\section*{Counting limit of a Langmuir hydrogen sensor}

\subsection*{Problem}

A square model patch carries identical, independent palladium surface sites. In the dissociation-free model, each site is either empty or holds one intact hydrogen molecule. The patch faces hydrogen in nitrogen at fixed temperature and total pressure, and nitrogen occupies no sites. Let $c$ denote the mole fraction of hydrogen, a pure number. An empty site fills at rate $kc$, and a filled site empties at rate $k_d$.

\begin{itemize}
\item Side of the patch: $\ell=$ 20 nm.
\item Assumed site density: $\nu=$ 10 nm$^{-2}$.
\item Hydrogen mole fraction: $c=$ 0.001.
\item Assumed adsorption coefficient: $k=$ 2500 s$^{-1}$ per unit mole fraction.
\item Assumed desorption rate: $k_d=$ 10 s$^{-1}$.
\item Averaging time: $t=$ 10 s.
\end{itemize}

The readout reports the occupied number $n$ without added noise. The values of $N$, $k$ and $k_d$ are known, $c$ is constant, and the patch starts in its stationary state.

(a) Find the relative standard deviation of the concentration inferred from the time average of $n$.

(b) Find the averaging time that brings it down to 0.2\,\%.

\subsection*{Step 1: Find the mean coverage}

Let $p(u)$ be the probability that a site is filled at time $u$. Gain minus loss gives
\begin{equation}
\frac{dp}{du}=kc(1-p)-k_dp=-\lambda(p-q),
\end{equation}
with
\begin{equation}
\lambda=kc+k_d,\qquad q=\frac{kc}{kc+k_d}.
\end{equation}
The equilibrium coverage is $q$, and $1-q=k_d/\lambda$.

For the patch, $N=\nu\ell^2=$ 4000 sites. The rates give $kc=$ 2.50 s$^{-1}$, $\lambda=$ 12.5 s$^{-1}$ and $q=$ 0.200.

\paragraph{Predict.} A site is filled now. How does its chance of being filled a time $u$ later approach $q$?

\subsection*{Step 2: Find the memory of the occupied number}

The rate equation with $p(0)=1$ gives $p(u)=q+(1-q)e^{-\lambda u}$. Let $s=1$ for a filled site and $s=0$ for an empty one. Its stationary covariance is
\begin{equation}
\langle s(0)s(u)\rangle-q^2=q\,p(u)-q^2=q(1-q)e^{-\lambda u}.
\end{equation}
Covariances of independent sites add, so $n$ has the covariance
\begin{equation}
C(u)=Nq(1-q)e^{-\lambda |u|}.
\end{equation}

\paragraph{Predict.} Will the variance of the time average fall as $1/t$ or as $1/t^2$ when $\lambda t\gg1$?

\subsection*{Step 3: Average over time}

Define $\bar n=t^{-1}\int_0^t n(u)\,du$. Its variance is a double integral of $C$ over two times. Collecting pairs with the same separation $u$ gives
\begin{equation}
\operatorname{var}(\bar n)=\frac{2}{t^2}\int_0^t(t-u)C(u)\,du
=\frac{2Nq(1-q)}{\lambda t}\left[1-\frac{1-e^{-\lambda t}}{\lambda t}\right].
\end{equation}
The bracket tends to 1 for $\lambda t\gg1$. The variance therefore falls as $1/t$:
\begin{equation}
\operatorname{var}(\bar n)\simeq\frac{2Nq(1-q)}{\lambda t}
=\frac{2Nq(1-q)^2}{k_dt}.
\end{equation}
Here $\lambda t=$ 125 and the bracket equals 0.9920, so the long-time formula overstates the variance by less than one percent.

\paragraph{Predict.} The factor $(1-q)^2$ makes $\bar n$ quieter near full coverage. Does the concentration reading gain from this?

\subsection*{Step 4: Convert occupancy to concentration}

Differentiating the mean occupied number gives
\begin{equation}
c\,\frac{d(Nq)}{dc}=N\frac{kc\,k_d}{(kc+k_d)^2}=Nq(1-q).
\end{equation}
The response also shrinks near full coverage. Let $\operatorname{var}(c)$ denote the variance of the concentration estimate linearised about the true value. Then
\begin{equation}
\frac{\operatorname{var}(c)}{c^2}
=\frac{\operatorname{var}(\bar n)}{[Nq(1-q)]^2}
\simeq\frac{2}{Nk_dqt}.
\end{equation}
The two factors $(1-q)^2$ cancel: the lower noise is offset by the lower response.

\paragraph{Predict.} Which countable events does $Nk_dqt$ represent?

\subsection*{Step 5: Recognise the count}

On average $N(1-q)$ sites are empty, and each fills at rate $kc$. The mean number of adsorption events during $t$ is
\begin{equation}
M=N(1-q)kc\,t=Nk_dq\,t,
\end{equation}
where the last step uses the balance $kc(1-q)=k_dq$. Hence
\begin{equation}
\boxed{\frac{\operatorname{var}(c)}{c^2}\simeq\frac{2}{Nk_dqt}=\frac{2}{M}}
\end{equation}

\paragraph{Predict.} A Poisson count with mean $M$ has relative variance $1/M$. Where does the second share come from?

Let $A$ and $D$ be the numbers of adsorptions and desorptions during $t$, each minus the time integral of its instantaneous rate. Those rates are $kc(N-n)$ and $k_dn$, and their difference is $-\lambda(n-Nq)$. The change in occupied number is therefore
\begin{equation}
n(t)-n(0)=A-D-\lambda t(\bar n-Nq).
\end{equation}
The left side stays between $-N$ and $N$, so its contribution to $\bar n$ vanishes as $1/t$, faster than the $1/\sqrt t$ fluctuation. Each of $A$ and $D$ has variance equal to its mean event number $M$. They are uncorrelated because adsorption and desorption events do not coincide. Thus
\begin{equation}
\operatorname{var}(\bar n)\simeq\frac{M+M}{(\lambda t)^2},
\end{equation}
which equals the result of Step 3. Random adsorption supplies one share and random desorption the other.

\subsection*{Step 6: Put in the numbers}

\textbf{(a)} The mean event number is the product of $N=$ 4000 sites, $k_d=$ 10 s$^{-1}$, $q=$ 0.200 and $t=$ 10 s. The seconds cancel, leaving $M=$ 80000 events. The relative variance is $2/M=$ 2.50 × 10⁻⁵, and its square root is
\[
\frac{\sigma_c}{c}=\sqrt{\frac{2}{M}},
\]
or 0.500\,\%. In mole fraction, $\sigma_c=$ 5.00 × 10⁻⁶.

\paragraph{Predict.} For part (b), by what factor must $t$ grow if the relative standard deviation is to be halved?

\textbf{(b)} The variance is proportional to $1/t$, so halving the standard deviation takes four times the averaging time. For a target $r=\sigma_c/c$,
\begin{equation}
t_r=\frac{2}{Nk_dq\,r^2}.
\end{equation}
The product $Nk_dq$ is 8000 s$^{-1}$. With $r=$ 0.2\,\%, the required time is $t_r=$ 62.5 s.

How long must the patch average before the long-time formula can be trusted? The plot shows $\sigma_c/c$ against $t$, from the full variance of Step 3 and from $\sqrt{2/M}$, with $N=$ 4000 sites, $c=$ 0.001, $k=$ 2500 s$^{-1}$ and $k_d=$ 10 s$^{-1}$ held fixed. The curves merge once $t$ is well above $1/\lambda=$ 0.0800 s, long before they reach the target; at shorter times the full result levels off, while the long-time formula keeps rising.

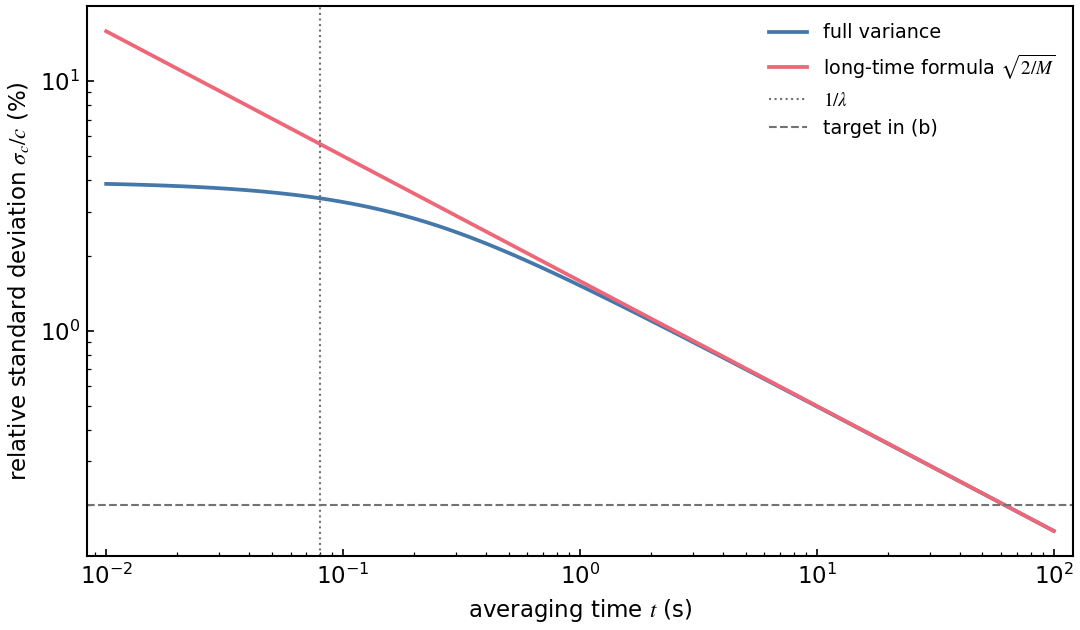

\subsection*{Answer}

The model patch reads the hydrogen mole fraction with a relative standard deviation of 0.500\,\% after 10 s, and reaches 0.2\,\% after 62.5 s. These values follow from the assumed site density and rates. The formula rests on independent sites, constant $c$, noiseless readout, linearised inversion and $\lambda t\gg1$.